# Notes: heating feedback and thermal time of an NbO₂ neuron circuit from its oscillation threshold

**Problem.** A source $V_s$ feeds a nanoscale NbO₂ switch through a resistor $R_L$, and a capacitor $C$ lies across the switch. I model the switch as a resistance $R(T)$ with one temperature $T$, constant thermal resistance $R_{th}$ to surroundings at $T_0$, and constant heat capacity $C_{th}$. I want two parameters at one operating point:

$$a=R_{th}I^2\frac{dR}{dT},\qquad \tau=R_{th}C_{th}.$$

The readings below are made up for this exercise and rounded as data are. The ± values are independent standard errors. $C$ is the total capacitance across the switch.

| Reading | Load A | Load B |
|---|---|---|
| Switch voltage $V$ (V) | 1.20 ± 0.01 | same |
| Switch current $I$ (mA) | 0.400 ± 0.004 | same |
| $R_L$ (kΩ) | 6.00 ± 0.03 | 12.00 |
| Threshold capacitance $C_c$ (pF) | 3.80 ± 0.05 | 3.15 ± 0.05 |
| Threshold frequency $f_c$ (MHz) | 29.7 ± 0.3 | 34.1 ± 0.3 |

The source is set to $V+IR_L$, which is 3.60 V for load A and 6 V for load B, so both loads hold the same operating point. At each $C$ a small step of the source makes the switch voltage ring. $C_c$ and $f_c$ are the capacitance and ringing frequency extrapolated to zero decay rate from below. I fit load A and keep load B as a test.

## From the circuit to the threshold

With $v$ the switch voltage,

$$C\frac{dv}{dt}=\frac{V_s-v}{R_L}-\frac{v}{R(T)},\qquad C_{th}\frac{dT}{dt}=\frac{v^2}{R(T)}-\frac{T-T_0}{R_{th}}.$$

The steady state has $V=IR$ and a temperature rise $R_{th}IV$. I scale the small deviations as $u=\delta v/V$ and $\theta=\delta T/(R_{th}IV)$, and time as $s=t/\tau$. With

$$b=-a,\qquad \rho=\frac{R}{R_L},\qquad k=\frac{\tau}{RC},$$

the linearised equations are

$$\frac{du}{ds}=-k(1+\rho)\,u-kb\,\theta,\qquad \frac{d\theta}{ds}=2u+(b-1)\,\theta .$$

Their matrix has

$$\mathrm{tr}=(b-1)-k(1+\rho),\qquad \det=k\,[(b+1)-(b-1)\rho].$$

Take $b>1$. If the determinant is negative, the eigenvalues are real with opposite signs, and the instability has no ringing. If it is positive, the trace decides stability, and at zero trace the eigenvalues are an imaginary pair. The oscillation threshold is therefore crossed by raising $C$ through

$$C_c=\frac{\tau\,(1/R+1/R_L)}{|a|-1},\qquad\text{provided}\quad R_L>R\,\frac{|a|-1}{|a|+1}.$$

At the threshold $k=(b-1)/(1+\rho)$. The squared angular frequency in scaled time equals the determinant, so with $\omega_c=2\pi f_c$

$$\omega_c\tau=(b-1)\sqrt{\frac{q-\rho}{1+\rho}},\qquad q=\frac{b+1}{b-1}.$$

## Inverting the readings

$C_c$ contains the unknowns as the ratio $\tau/(b-1)$, so threshold capacitances at several loads cannot separate them. The frequency can. I form the dimensionless reading $y=\omega_cRC_c$. Since $RC_c=\tau(1+\rho)/(b-1)$,

$$y^2=(1+\rho)(q-\rho)=1-\rho^2+\frac{2(1+\rho)}{b-1}.$$

With $D=y^2-1+\rho^2$ this gives

$$b-1=\frac{2(1+\rho)}{D},\qquad \tau=\frac{2RC_c}{D}.$$

For load A, $R=V/I$ is 3 kΩ, $\rho$ is 0.500, $y$ is 2.13 and $D$ is 3.78. The estimates are $|a|$ = 1.79 and $\tau$ = 6.04 ns.

The load condition asks for $R_L$ above 0.853 kΩ, which load A meets.

## How the errors carry through

I write $\beta=b-1$ and differentiate the logarithms to first order. From $D=y^2-1+\rho^2$,

$$dD=2y^2(d\ln f_c+d\ln C_c+d\ln R)+2\rho^2(d\ln R-d\ln R_L).$$

Hence

$$d\ln\beta=-\frac{2y^2}{D}(d\ln f_c+d\ln C_c)+\left[\frac{\rho}{1+\rho}-\frac{2(y^2+\rho^2)}{D}\right]d\ln R+\left[\frac{2\rho^2}{D}-\frac{\rho}{1+\rho}\right]d\ln R_L,$$

$$d\ln\tau=-\frac{2y^2}{D}\,d\ln f_c+\left[1-\frac{2y^2}{D}\right]d\ln C_c+\left[1-\frac{2(y^2+\rho^2)}{D}\right]d\ln R+\frac{2\rho^2}{D}\,d\ln R_L.$$

Voltage and current enter through $R$ alone, with $(\sigma_R/R)^2=(\sigma_V/V)^2+(\sigma_I/I)^2$. Each entry below is the size of a coefficient times the relative error of its reading.

| Source | Error in $\beta$ (%) | Error in $\tau$ (%) |
|---|---|---|
| $f_c$ | 2.4 | 2.4 |
| $C_c$ | 3.2 | 1.8 |
| $R$ | 2.9 | 2.0 |
| $R_L$ | 0.10 | 0.066 |
| Root of summed squares | 4.9 | 3.6 |

The capacitance reading contributes most to the error of $\beta$, the frequency reading most to that of $\tau$. For $\rho<1$, $D$ is smaller than $y^2$, so the factor $2y^2/D$ exceeds 2: a relative error in $f_c$ more than doubles on its way into $\beta$ and into $\tau$.

Since $\sigma_a=\sigma_\beta$, my result is

- $a$ = −1.79 ± 0.04
- $\tau$ = 6.04 ± 0.22 ns

The two errors are correlated. In the ratio $\tau/\beta=RC_c/(1+\rho)$ the frequency error cancels.

## Testing with load B

Keeping $a$, $\tau$ and $R$, I change $\rho$ to $\rho_B$, which is 0.250. The threshold formulas become

$$C_{c,B}=\frac{\tau(1+\rho_B)}{R\beta},\qquad f_{c,B}=\frac{\beta}{2\pi\tau}\sqrt{\frac{q-\rho_B}{1+\rho_B}}.$$

They predict 3.17 pF and 33.9 MHz, against readings of 3.15 pF and 34.1 MHz. Each difference is smaller than the standard error of the load-B reading alone. The errors of the prediction add to the variance, so each difference also lies within one combined standard error. The model passes both tests.

## Where the growth rings

Passing the threshold gives growing oscillations at first, but not for every larger $C$. Put $C=xC_c$ with $x>1$. Then

$$\mathrm{tr}=\beta\left(1-\frac1x\right),\qquad \det=\frac{(\omega_c\tau)^2}{x}.$$

The eigenvalues are complex while $\mathrm{tr}^2<4\det$, that is, while $\sqrt{x}-1/\sqrt{x}<2\mu$ with $\mu=\omega_c\tau/\beta=y/(1+\rho)$. Solving for $x$,

$$x<\left(\mu+\sqrt{\mu^2+1}\right)^2 .$$

For load A this bound is 9.95, or 37.8 pF. Between $C_c$ and this capacitance a small disturbance grows while ringing. Above it both eigenvalues are real and positive, and the steady state is still unstable, but the linear growth no longer rings.

Compared with the threshold $C_c$, which falls as $R_L$ increases, the capacitance at which the growth stops ringing rises, so the range of ringing growth between the two curves widens. Both are plotted against $R_L$ at the same operating point, with $R$ = 3 kΩ, $|a|$ = 1.79 and $\tau$ = 6.04 ns held fixed. The points are the two threshold readings, of which only load A was used in the fit.

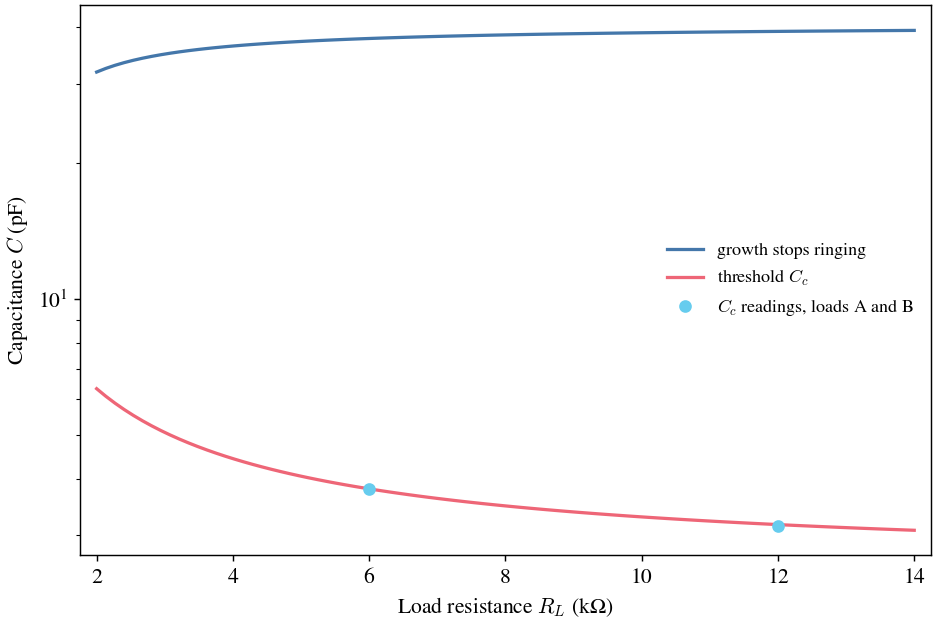

